# Ewald sum for the ionic dynamical matrix

Density functional perturbation theory obtains phonons from the second derivatives of the total energy with respect to ionic displacements. These derivatives have an electronic part and an ion–ion part. The ion–ion part is a lattice sum over second derivatives of $1/r$, whose terms fall off as $r^{-3}$ while the number of ions in a shell grows as $r^2$, so the sum does not converge absolutely. This tutorial turns it into two rapidly converging sums and evaluates them for a model body-centred cubic (bcc) metal line.

## 1. Premises and conventions

1. The crystal is infinite, with lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ and cell volume $\Omega$. Ion $\kappa$ is a point charge $Z_\kappa e$ at rest position $\mathbf R+\boldsymbol\tau_\kappa$.
2. A rigid uniform background neutralises the ions. The opposite background is assigned to the electronic part, so the total energy is unchanged.
3. The Coulomb interaction is the limit $\mu\to0^+$ of the screened form
$$v_\mu(r)=\frac{e^{-\mu r}}{r}.$$
The limit is taken at fixed wavevector, after the lattice sums. Energies carry the prefactor $k_e=e^2/(4\pi\varepsilon_0)$.
4. The wavevector $\mathbf q$ lies inside the first Brillouin zone or on its boundary, and $\mathbf K=\mathbf q+\mathbf G$. Displacements have the form $\mathbf u_\kappa(\mathbf R)=\mathbf U_\kappa e^{i\mathbf q\cdot\mathbf R}$: the phase contains the cell vector and not $\boldsymbol\tau_\kappa$.
5. Indices $a,b$ denote Cartesian components, and $\partial_a$ is the derivative with respect to component $a$.

The ionic matrix $C$ is defined by
$$k_e\,C_{\kappa a,\kappa' b}(\mathbf q)=\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\,\frac{\partial^2E}{\partial u_{\kappa a}(\mathbf 0)\,\partial u_{\kappa' b}(\mathbf R)},$$
where $E$ is the energy of ions and background. It has the dimension of an inverse volume.

## 2. From the pair energy to the lattice sum

The background does not enter the derivatives. An ion at $\mathbf r$ interacts with it through
$$\int v_\mu(|\mathbf r-\mathbf r'|)\,d^3r'=4\pi\int_0^\infty r\,e^{-\mu r}\,dr=\frac{4\pi}{\mu^2},$$
which is independent of $\mathbf r$. What remains is the pair energy
$$E_{\rm pair}=\frac{k_e}{2}\sum_{i\ne j}Z_iZ_j\,v_\mu(|\mathbf r_i-\mathbf r_j|).$$

For two different ions, one derivative acts on $\mathbf r_i$ and the other on $\mathbf r_j$. These enter the difference vector with opposite signs, hence
$$\frac{\partial^2E}{\partial r_{ia}\partial r_{jb}}=-k_eZ_iZ_j\,\partial_a\partial_bv_\mu(\mathbf r_j-\mathbf r_i),\qquad i\neq j.$$
When both derivatives act on the same ion, the signs agree and every partner contributes:
$$\frac{\partial^2E}{\partial r_{ia}\partial r_{ib}}=+k_e\sum_{j\ne i}Z_iZ_j\,\partial_a\partial_bv_\mu(\mathbf r_j-\mathbf r_i).$$

Let $\mathbf d=\mathbf R+\boldsymbol\tau_{\kappa'}-\boldsymbol\tau_\kappa$ be the vector from ion $\kappa$ in cell $\mathbf 0$ to ion $\kappa'$ in cell $\mathbf R$. Define
$$\bar C_{\kappa a,\kappa' b}(\mathbf q)=-Z_\kappa Z_{\kappa'}\sum_{\mathbf R}{}^{'}e^{i\mathbf q\cdot\mathbf R}\,\partial_a\partial_bv_\mu(\mathbf d),$$
where the prime omits $\mathbf d=\mathbf 0$. The sum over different ions is $\bar C(\mathbf q)$. The same-ion term is minus the sum of $\bar C(\mathbf 0)$ over all partner sublattices. Therefore
$$C_{\kappa a,\kappa' b}(\mathbf q)=\bar C_{\kappa a,\kappa' b}(\mathbf q)-\delta_{\kappa\kappa'}\sum_{\kappa''}\bar C_{\kappa a,\kappa'' b}(\mathbf 0).$$

The task is now to evaluate $\bar C$. For $\mu>0$ its sum converges absolutely, so it may be split and rearranged.

## 3. Splitting the interaction

The standard integral $\int_0^\infty e^{-\alpha t^2-\beta/t^2}dt=\tfrac12\sqrt{\pi/\alpha}\,e^{-2\sqrt{\alpha\beta}}$, with $\alpha=r^2$ and $\beta=\mu^2/4$, gives
$$\frac{e^{-\mu r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2t^2-\mu^2/4t^2}\,dt.$$
Cut the integral at a splitting parameter $\lambda>0$, an inverse length. The range $0<t<\lambda$ defines the long-range part $w(r)$. The range $t>\lambda$ defines the short-range part $s(r)$. Their sum is $v_\mu$ for every $\lambda$.

The part $w$ is smooth at $r=0$, because $t$ is bounded there. It also decays at least as fast as $v_\mu$, because the integrand is positive. Its second derivatives bring down factors of at most $4\lambda^4r^2+2\lambda^2$, so they decay exponentially too.

## 4. The long-range part in reciprocal space

**Fourier transform.** The transform of $e^{-r^2t^2}$ is $(\pi/t^2)^{3/2}e^{-K^2/4t^2}$. With $A=K^2+\mu^2$ and the substitution $\sigma=1/t^2$,
$$\hat w(\mathbf K)=2\pi\int_0^\lambda\frac{e^{-A/4t^2}}{t^3}\,dt=\pi\int_{1/\lambda^2}^\infty e^{-A\sigma/4}\,d\sigma=\frac{4\pi}{K^2+\mu^2}\,e^{-(K^2+\mu^2)/4\lambda^2}.$$
Two integrations by parts show that $f=\partial_a\partial_bw$ has the transform $\hat f(\mathbf K)=-K_aK_b\,\hat w(\mathbf K)$.

**Lattice sum.** Write $\boldsymbol\Delta=\boldsymbol\tau_{\kappa'}-\boldsymbol\tau_\kappa$ and consider
$$p(\boldsymbol\Delta)=\sum_{\mathbf R}e^{i\mathbf q\cdot(\mathbf R+\boldsymbol\Delta)}f(\mathbf R+\boldsymbol\Delta).$$
A shift of $\boldsymbol\Delta$ by a lattice vector relabels the terms, so $p$ is lattice periodic and has a Fourier series $\sum_{\mathbf G}p_{\mathbf G}e^{-i\mathbf G\cdot\boldsymbol\Delta}$. The integral over one cell and the sum over cells combine into an integral over all space:
$$p_{\mathbf G}=\frac1\Omega\int f(\mathbf x)\,e^{i(\mathbf q+\mathbf G)\cdot\mathbf x}\,d^3x=\frac{\hat f(\mathbf K)}{\Omega}.$$
The last step uses that $f$ is even. Multiplication by $e^{-i\mathbf q\cdot\boldsymbol\Delta}$ gives
$$\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}f(\mathbf d)=\frac1\Omega\sum_{\mathbf G}\hat f(\mathbf K)\,e^{i\mathbf K\cdot(\boldsymbol\tau_\kappa-\boldsymbol\tau_{\kappa'})}.$$

With the minus sign in the definition of $\bar C$, the long-range contribution per $Z_\kappa Z_{\kappa'}$ is
$$+\frac{4\pi}{\Omega}\sum_{\mathbf G}\frac{K_aK_b}{K^2+\mu^2}\,e^{-(K^2+\mu^2)/4\lambda^2}\,e^{i\mathbf K\cdot(\boldsymbol\tau_\kappa-\boldsymbol\tau_{\kappa'})}.$$

## 5. Removing the self-term

The reciprocal sum includes all $\mathbf R$. For $\kappa=\kappa'$ this contains $\mathbf d=\mathbf 0$, the interaction of an ion with itself, which the prime forbids. Its contribution to the sum above is $-\partial_a\partial_bw(\mathbf 0)$, so $+\partial_a\partial_bw(\mathbf 0)$ must be added. Since $\partial_a\partial_be^{-r^2t^2}=-2t^2\delta_{ab}$ at the origin,
$$\partial_a\partial_bw(\mathbf 0)=-\frac{4\delta_{ab}}{\sqrt\pi}\int_0^\lambda t^2e^{-\mu^2/4t^2}\,dt\;\longrightarrow\;-\frac{4\lambda^3}{3\sqrt\pi}\,\delta_{ab}\qquad(\mu\to0^+).$$

## 6. The short-range part in real space

For $\mu\to0^+$ the short-range part becomes
$$s(r)=\frac{2}{\sqrt\pi}\int_\lambda^\infty e^{-r^2t^2}\,dt=\frac{\operatorname{erfc}(\lambda r)}{r}=\lambda\,h(\lambda r),\qquad h(y)=\frac{\operatorname{erfc}(y)}{y}.$$
Two derivatives with respect to position give two further factors of $\lambda$, so $\partial_a\partial_bs(\mathbf d)=\lambda^3H_{ab}(\lambda\mathbf d)$, where $H_{ab}(\mathbf y)=\partial^2h/\partial y_a\partial y_b$.

For a radial function,
$$H_{ab}=\frac{y_ay_b}{y^2}\left(h''-\frac{h'}{y}\right)+\delta_{ab}\frac{h'}{y}.$$
The radial derivatives are
$$h'=-\frac{\operatorname{erfc}y}{y^2}-\frac{2e^{-y^2}}{\sqrt\pi\,y},\qquad h''=\frac{2\operatorname{erfc}y}{y^3}+\frac{4e^{-y^2}}{\sqrt\pi}\left(1+\frac1{y^2}\right).$$
Insertion yields
$$H_{ab}(\mathbf y)=\frac{y_ay_b}{y^2}\left[\frac{3\operatorname{erfc}y}{y^3}+\frac{2e^{-y^2}}{\sqrt\pi}\left(\frac3{y^2}+2\right)\right]-\delta_{ab}\left[\frac{\operatorname{erfc}y}{y^3}+\frac{2e^{-y^2}}{\sqrt\pi\,y^2}\right].$$

## 7. The result

The limit $\mu\to0^+$ may be taken term by term. In the reciprocal sum each term is bounded by $e^{-K^2/4\lambda^2}$, because $|K_aK_b|\le K^2+\mu^2$. In the real-space sum the factor $e^{-\mu^2/4t^2}$ is at most 1, and what it multiplies decays as a Gaussian in $d$. Both bounds are summable and independent of $\mu$.

The term $\mathbf K=\mathbf 0$ occurs when $\mathbf q=\mathbf G=\mathbf 0$. Its numerator is zero while the denominator is $\mu^2>0$, so it vanishes before the limit and stays absent. Hence
$$\boxed{\begin{aligned}\bar C_{\kappa a,\kappa'b}(\mathbf q)=Z_\kappa Z_{\kappa'}\Big[&\frac{4\pi}{\Omega}\sum_{\mathbf G,\,\mathbf K\ne\mathbf 0}\frac{K_aK_b}{K^2}\,e^{-K^2/4\lambda^2}e^{i\mathbf K\cdot(\boldsymbol\tau_\kappa-\boldsymbol\tau_{\kappa'})}\\&-\lambda^3\sum_{\mathbf R}{}^{'}e^{i\mathbf q\cdot\mathbf R}H_{ab}(\lambda\mathbf d)-\frac{4\lambda^3}{3\sqrt\pi}\,\delta_{ab}\delta_{\kappa\kappa'}\Big]\end{aligned}}$$
$$\boxed{C_{\kappa a,\kappa'b}(\mathbf q)=\bar C_{\kappa a,\kappa'b}(\mathbf q)-\delta_{\kappa\kappa'}\sum_{\kappa''}\bar C_{\kappa a,\kappa''b}(\mathbf 0)}$$

**Independence of $\lambda$.** For every $\mu>0$ the three contributions add up to the original sum over $v_\mu$, which does not contain $\lambda$. The limit therefore does not contain it either. A larger $\lambda$ shortens the real-space sum and lengthens the reciprocal one.

## 8. A sum rule for one ion per cell

Take one ion of charge $Ze$ per cell and drop the index $\kappa$. Away from the origin $\nabla^2v_\mu=\mu^2v_\mu$, so the trace of $\bar C$ is
$$\sum_a\bar C_{aa}(\mathbf q)=-Z^2\mu^2\sum_{\mathbf R\ne\mathbf 0}e^{i\mathbf q\cdot\mathbf R}v_\mu(R).$$
Split $v_\mu$ as before. The short-range sum and the self-term stay finite as $\mu\to0^+$, so the factor $\mu^2$ removes them. The long-range part gives
$$-\frac{4\pi Z^2}{\Omega}\sum_{\mathbf G}\frac{\mu^2}{K^2+\mu^2}\,e^{-(K^2+\mu^2)/4\lambda^2}.$$
Each term with $\mathbf K\neq\mathbf 0$ tends to zero, and a term with $\mathbf K=\mathbf 0$ tends to $-4\pi Z^2/\Omega$. The trace of $\bar C(\mathbf q)$ is thus zero for $\mathbf q\ne\mathbf 0$ and $-4\pi Z^2/\Omega$ for $\mathbf q=\mathbf 0$. Consequently
$$\sum_aC_{aa}(\mathbf q)=\frac{4\pi Z^2}{\Omega},\qquad\mathbf q\ne\mathbf 0.$$
In a cubic lattice $\bar C(\mathbf 0)$ is a multiple of the unit matrix, so $\bar C_{ab}(\mathbf 0)=-\dfrac{4\pi Z^2}{3\Omega}\,\delta_{ab}$.

## 9. Numerical illustration: a model bcc metal line

Consider the interior of a metal line, modelled as an infinite bcc lattice of point ions in the rigid background. The assumed parameters are a cubic lattice parameter $a=$ 0.32 nm, an ionic charge number $Z=$ 6 and an ionic mass $M=$ 180 amu. The results belong to this model.

**Geometry.** There is one ion per primitive cell, with $\Omega=a^3/2$. For integers $n_1,n_2,n_3$,
$$\mathbf R=\frac a2(-n_1+n_2+n_3,\;n_1-n_2+n_3,\;n_1+n_2-n_3),$$
$$\mathbf G=\frac{2\pi}a(n_2+n_3,\;n_1+n_3,\;n_1+n_2).$$
Choose the zone-boundary wavevector $\mathbf q=(\pi/a)(1,1,0)$.

**Polarisations.** The reflections $z\to-z$ and $x\leftrightarrow y$ map both the lattice and $\mathbf q$ onto themselves, so $C(\mathbf q)$ commutes with them. The first isolates the $z$ direction. The second separates $(1,1,0)$, which is even, from $(1,-1,0)$, which is odd. The unit vectors $\hat{\mathbf e}$ along these three directions are therefore eigenvectors.

**Working formula.** Define the dimensionless numbers $\bar c=a^3\,\hat{\mathbf e}\cdot\bar C(\mathbf q)\,\hat{\mathbf e}/Z^2$ and $c=a^3\,\hat{\mathbf e}\cdot C(\mathbf q)\,\hat{\mathbf e}/Z^2$. Since $4\pi a^3/\Omega=8\pi$, and since $\mathbf R$ and $-\mathbf R$ combine to a cosine,
$$\bar c=8\pi\sum_{\mathbf G}\frac{(\hat{\mathbf e}\cdot\mathbf K)^2}{K^2}e^{-K^2/4\lambda^2}-(a\lambda)^3\sum_{\mathbf R\ne\mathbf 0}\cos(\mathbf q\cdot\mathbf R)\,\hat{\mathbf e}\cdot H(\lambda\mathbf R)\,\hat{\mathbf e}-\frac{4(a\lambda)^3}{3\sqrt\pi},$$
$$c=\bar c+\frac{8\pi}3.$$

**Check of the splitting parameter.** Let each $n_i$ run from $-3$ to $3$ in both sums. For the polarisation $(1,-1,0)$, two choices of $a\lambda$ give:

| $a\lambda$ | reciprocal term | real-space term | self-term | $\bar c$ |
|---|---|---|---|---|
| 2 | 1.0012 | −2.9269 | −6.0180 | −7.9437 |
| 2.6 | 6.0504 | −0.77248 | −13.222 | −7.9437 |

The individual terms change, while the totals agree within a relative difference of $10^{-6}$.

How does the balance between the three terms shift with the splitting parameter while their total stays fixed? The plot shows the terms and their sum $\bar c$ against $a\lambda$, for the same wavevector $\mathbf q=(\pi/a)(1,1,0)$, polarisation $(1,-1,0)$ and ranges of $n_i$. At small $a\lambda$ the real-space term supplies most of the total, whereas at large $a\lambda$ the total is left over from a positive reciprocal term and a larger negative self-term, yet its curve stays flat at −7.94.

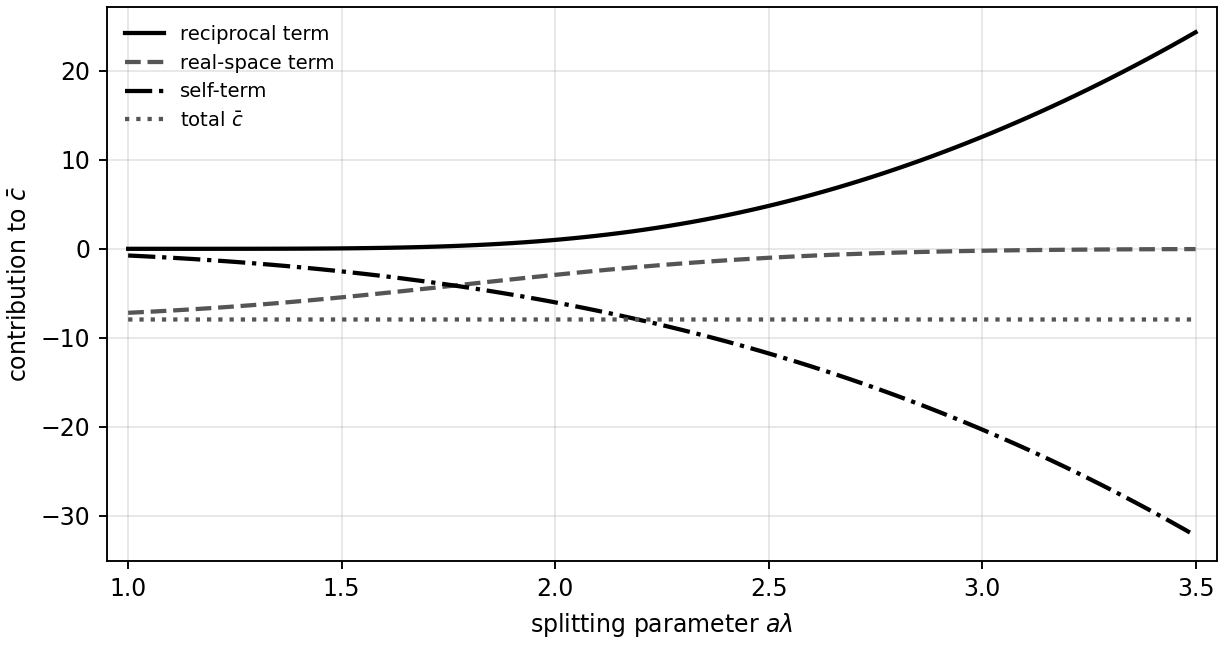

**Frequencies.** Each ion is a centre of inversion of the lattice, so the force on it vanishes at rest and the harmonic equation of motion $M\omega^2\mathbf U=k_eC\mathbf U$ applies. It gives
$$\omega^2=\frac{k_eZ^2}{Ma^3}\,c,\qquad\nu=\frac{\omega}{2\pi}.$$
The sum rule reads $\sum c=8\pi$. In terms of the ionic plasma frequency $\omega_p$, defined by $\omega_p^2=Z^2e^2/(\varepsilon_0M\Omega)=8\pi k_eZ^2/(Ma^3)$, it states that the three values of $\omega^2$ add up to $\omega_p^2$. With $a\lambda=$ 2 the results are:

| polarisation | $c$ | $\omega^2/\omega_p^2$ | $\nu$ (Hz) |
|---|---|---|---|
| $(1,1,0)$, longitudinal | 21.7 | 0.862 | 2.16 × 10¹³ |
| $(0,0,1)$, transverse | 3.02 | 0.120 | 8.06 × 10¹² |
| $(1,-1,0)$, transverse | 0.434 | 0.0173 | 3.05 × 10¹² |

The plasma frequency itself is $\omega_p/2\pi=$ 2.32 × 10¹³ Hz.

All three values of $c$ are positive, so the model lattice is stable against displacements with this wavevector. The softest mode is the transverse one along $(1,-1,0)$. There $\bar c$ nearly cancels the same-ion term $8\pi/3$, and a small relative error in $\bar c$ reappears in $\omega^2$ multiplied by $|\bar c|/c=$ 18.3. The lattice sums for this mode must be converged correspondingly more tightly than the accuracy wanted in $\omega^2$.